# Potential step of charge transferred across the SiO₂/La₂O₃ interface

## Premises and the step

I put the interface at $z=0$, SiO₂ (medium 1) at $z<0$ and La₂O₃ (medium 2) at $z>0$. Both respond linearly and isotropically, with relative permittivities $\varepsilon_1$ and $\varepsilon_2$ that are uniform up to the interface.

An oxygen ion that moves from SiO₂ into La₂O₃ leaves positive charge behind and brings negative charge with it. I therefore place a sheet $+s$ at $z=-d_1$ and a sheet $-s$ at $z=+d_2$, with $s>0$ in charge per area. Here $s$ counts the transferred charge; the polarisation is carried by the permittivities. No other charge is present, and the field vanishes outside the pair.

Gauss's law gives a displacement $D=s$ along $+z$ between the sheets. It is continuous at $z=0$, so the fields are $s/(\varepsilon_0\varepsilon_1)$ and $s/(\varepsilon_0\varepsilon_2)$. With $V=\phi(-d_1)-\phi(d_2)$,

$$V=\frac{s}{\varepsilon_0}\left(\frac{d_1}{\varepsilon_1}+\frac{d_2}{\varepsilon_2}\right)\equiv V_1+V_2 .$$

The SiO₂ side is at the higher potential. For a laterally periodic array of ions, I average Gauss's law over one lateral period. The lateral derivatives drop out, and the same formula gives the laterally averaged step, with $s$ the mean charge density.

## Dimensional analysis

To have a lateral length as well, I let the sheets be coaxial discs of radius $R$ and take $V$ between their centres. The quantities with dimensions are then $V$, $s/\varepsilon_0$ (a field), $d_1$, $d_2$ and $R$. Two units, volt and metre, leave three groups beside the permittivities:

$$\frac{\varepsilon_0V}{s\,d_1}=F\!\left(\frac{d_2}{d_1},\frac{R}{d_1},\varepsilon_1,\varepsilon_2\right).$$

Poisson's equation, $\nabla\cdot(\varepsilon_0\varepsilon\nabla\phi)=-\varrho$ with charge density $\varrho$, adds one more rule: multiplying both permittivities by $\mu$ divides $V$ by $\mu$. Multiplying all lengths by $\lambda$ at fixed $s$ multiplies $V$ by $\lambda$. The step is linear in $s$, so $s$ has no crossover.

## Wide sheets: distances and permittivities

For $R\to\infty$ one ratio sorts the regimes:

$$\rho=\frac{V_2}{V_1}=\frac{d_2\,\varepsilon_1}{d_1\,\varepsilon_2},\qquad V=V_1(1+\rho)=V_2(1+1/\rho).$$

For $\rho\ll1$ the leading term is $V_1$ and its relative correction is $\rho$. For $\rho\gg1$ the leading term is $V_2$ and its relative correction is $1/\rho$. Each series ends there. The crossover is $\rho=1$, where the two sides contribute equally.

In the table, "small" and "large" are relative to the crossover value, with the other parameters held fixed.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $d_1$ | $V_2(1+1/\rho)$ | $V_1(1+\rho)$ | $d_2\varepsilon_1/\varepsilon_2$ |
| $d_2$ | $V_1(1+\rho)$ | $V_2(1+1/\rho)$ | $d_1\varepsilon_2/\varepsilon_1$ |
| $\varepsilon_1$ | $V_1(1+\rho)$ | $V_2(1+1/\rho)$ | $\varepsilon_2d_1/d_2$ |
| $\varepsilon_2$ | $V_2(1+1/\rho)$ | $V_1(1+\rho)$ | $\varepsilon_1d_2/d_1$ |

The local scaling exponents follow by differentiation:

$$\frac{\partial\ln V}{\partial\ln d_1}=-\frac{\partial\ln V}{\partial\ln\varepsilon_1}=\frac{1}{1+\rho},\qquad
\frac{\partial\ln V}{\partial\ln d_2}=-\frac{\partial\ln V}{\partial\ln\varepsilon_2}=\frac{\rho}{1+\rho}.$$

At $d_1=d_2$, side 1 supplies the fraction $\varepsilon_2/(\varepsilon_1+\varepsilon_2)$ of the step, which exceeds one half when $\varepsilon_1<\varepsilon_2$. For unequal distances, side 1 dominates as long as $d_2/d_1<\varepsilon_2/\varepsilon_1$.

I can also shift the pair rigidly, keeping $d=d_1+d_2$ fixed. Then

$$\left.\frac{\partial V}{\partial d_1}\right|_{d}=\frac{s}{\varepsilon_0}\left(\frac1{\varepsilon_1}-\frac1{\varepsilon_2}\right).$$

Without a permittivity jump, the position of the interface between the sheets drops out.

## Finite discs

Now both oxides fill their half-spaces, and the potential vanishes at infinity. Let $\kappa=(\varepsilon_1-\varepsilon_2)/(\varepsilon_1+\varepsilon_2)$. For a point charge $q$ in medium 1, the potential in medium 1 is that of $q$ plus an image $\kappa q$ at the mirror point, both screened by $\varepsilon_1$. In medium 2 it is $2q/[4\pi\varepsilon_0(\varepsilon_1+\varepsilon_2)r]$, with $r$ the distance from $q$. These forms match $\phi$ and the normal $D$ at the interface, because

$$\frac{1+\kappa}{\varepsilon_1}=\frac{2}{\varepsilon_1+\varepsilon_2},\qquad 1-\kappa=\frac{2\varepsilon_2}{\varepsilon_1+\varepsilon_2}.$$

For a charge in medium 2, the indices swap and $\kappa$ changes sign. Integrating $1/r$ over a disc, seen from its axis at height $h$, gives $2\pi g(h)$ with $g(h)=\sqrt{R^2+h^2}-h$. Summing the direct, image and mutual terms,

$$V(R)=\frac{s}{2\varepsilon_0}\left[\frac{R}{\varepsilon_1}+\frac{R}{\varepsilon_2}+\kappa\left(\frac{g(2d_1)}{\varepsilon_1}-\frac{g(2d_2)}{\varepsilon_2}\right)-\frac{4g(d)}{\varepsilon_1+\varepsilon_2}\right].$$

**Large $R$.** I insert $g(h)=R-h+h^2/(2R)+O(R^{-3})$. The terms in $R$ cancel, and the constant terms give back the wide-sheet step, now written $V_\infty$. The $1/R$ terms combine into a square:

$$V(R)=V_\infty\left[1-\frac{\ell}{R}+O(R^{-3})\right],\qquad \ell=\frac{\varepsilon_2d_1+\varepsilon_1d_2}{\varepsilon_1+\varepsilon_2}.$$

The length $\ell$ is a weighted mean of the two distances, with the larger weight on the low-permittivity side. For $\varepsilon_2\gg\varepsilon_1$ at fixed distances it tends to $d_1$.

**Small $R$.** For $R\ll d_1,d_2$ I use $g(h)\simeq R^2/(2h)$:

$$V(R)=\frac{sR}{2\varepsilon_0}\left[\frac1{\varepsilon_1}+\frac1{\varepsilon_2}+R\left\{\frac{\kappa}{4}\left(\frac1{\varepsilon_1d_1}-\frac1{\varepsilon_2d_2}\right)-\frac{2}{(\varepsilon_1+\varepsilon_2)d}\right\}+\dots\right].$$

**Crossover.** Since $V_\infty=(s\ell/\varepsilon_0)(1/\varepsilon_1+1/\varepsilon_2)$, the small-disc leading term equals $V_\infty R/(2\ell)$. It meets the wide-sheet value at $R^*=2\ell$.

## Numbers for oxygen moved from SiO₂ into La₂O₃

For A-type La₂O₃ I use the compiled values $a=$ 3.934 Å (Santana 2016) and $c=$ 6.13 Å (Rustad 2011). I assume the $c$ axis is normal to the interface, so the in-plane cell area is $A=\sqrt3a^2/2=$ 0.134 nm².

The remaining inputs are assumed model parameters:

- $\varepsilon_1=$ 4 and $\varepsilon_2=$ 20;
- $d_1=$ 0.3 nm, and $d_2=c/2=$ 0.306 nm;
- charge $-2e$ per moved ion, with $e$ the elementary charge;
- $f=$ 0.02 moved ions per in-plane cell.

Hence $s=2ef/A=$ 0.0478 C/m², and for wide sheets:

| Quantity | Model value |
|---|---|
| $V_1$ (SiO₂ side) | 0.405 V |
| $V_2$ (La₂O₃ side) | 0.0828 V |
| $V_\infty$ | 0.488 V |
| $\rho$ | 0.204 |
| SiO₂ share of the step | 83.0 % |
| Crossover in $d_1$ | 0.0613 nm |
| Crossover in $d_2$ | 1.50 nm |
| Crossover in $\varepsilon_1$ | 19.6 |
| Crossover in $\varepsilon_2$ | 4.09 |

The model lies on the $\rho<1$ side, so SiO₂ supplies the larger part. A rigid shift of the pair towards SiO₂ raises the step by 1.08 V per nm of shift, as long as the interface stays between the sheets.

With the gate on the La₂O₃ side and the substrate on the SiO₂ side, the pair contributes $-V_\infty$ to the flat-band voltage, counted as gate minus substrate.

For discs, $\ell=$ 0.301 nm and $R^*=$ 0.602 nm. At an assumed radius of 10 nm, the full expression lies 3.01 % below $V_\infty$; the leading correction $\ell/R$ gives 3.01 %.

How wide must the discs be before the wide-sheet step applies? The figure shows the full $V(R)$ with its two limits, at fixed $s=$ 0.0478 C/m², $d_1=$ 0.3 nm, $d_2=$ 0.306 nm, $\varepsilon_1=$ 4 and $\varepsilon_2=$ 20. At $R^*$, where the limits meet, the full step reaches only 59 % of $V_\infty$, and it approaches the wide-sheet value only at radii well above $R^*$.

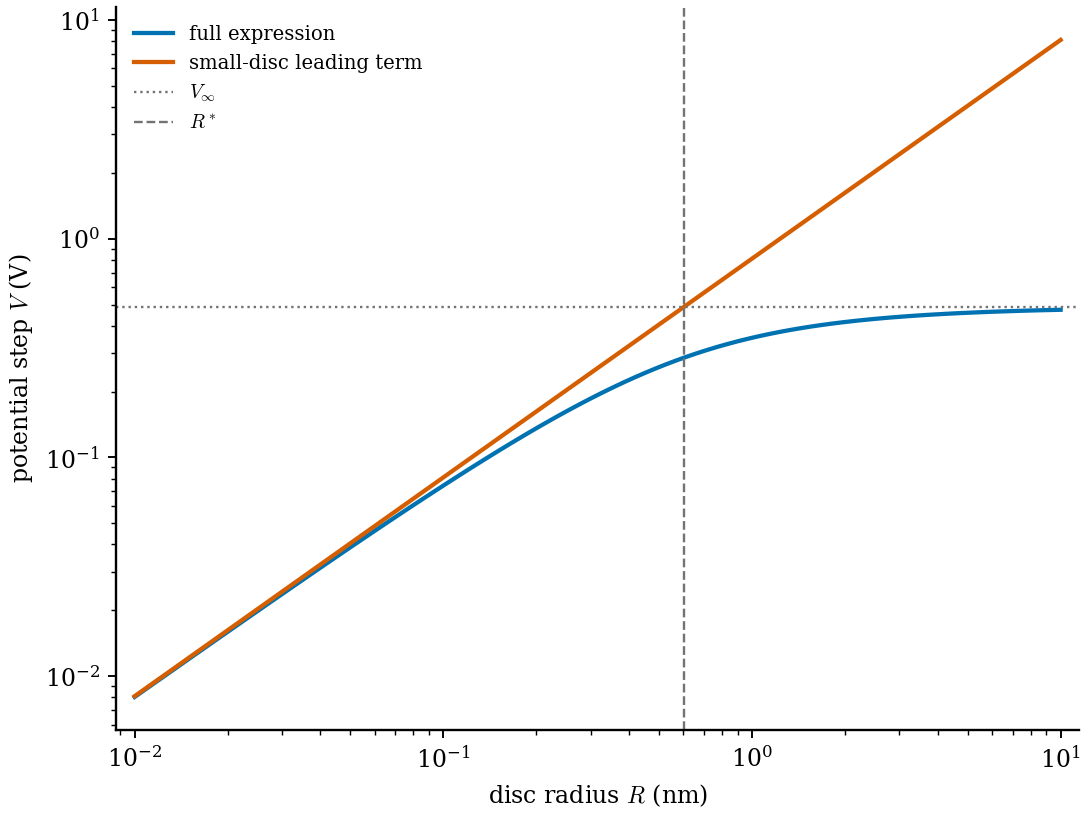

At this coverage, a disc holds one moved ion on average when its radius is $\sqrt{A/(\pi f)}=$ 1.46 nm. That exceeds $R^*$, so a disc at the crossover holds less than one ion on average. Here the small-disc branch describes smeared charge, not a patch of whole ions.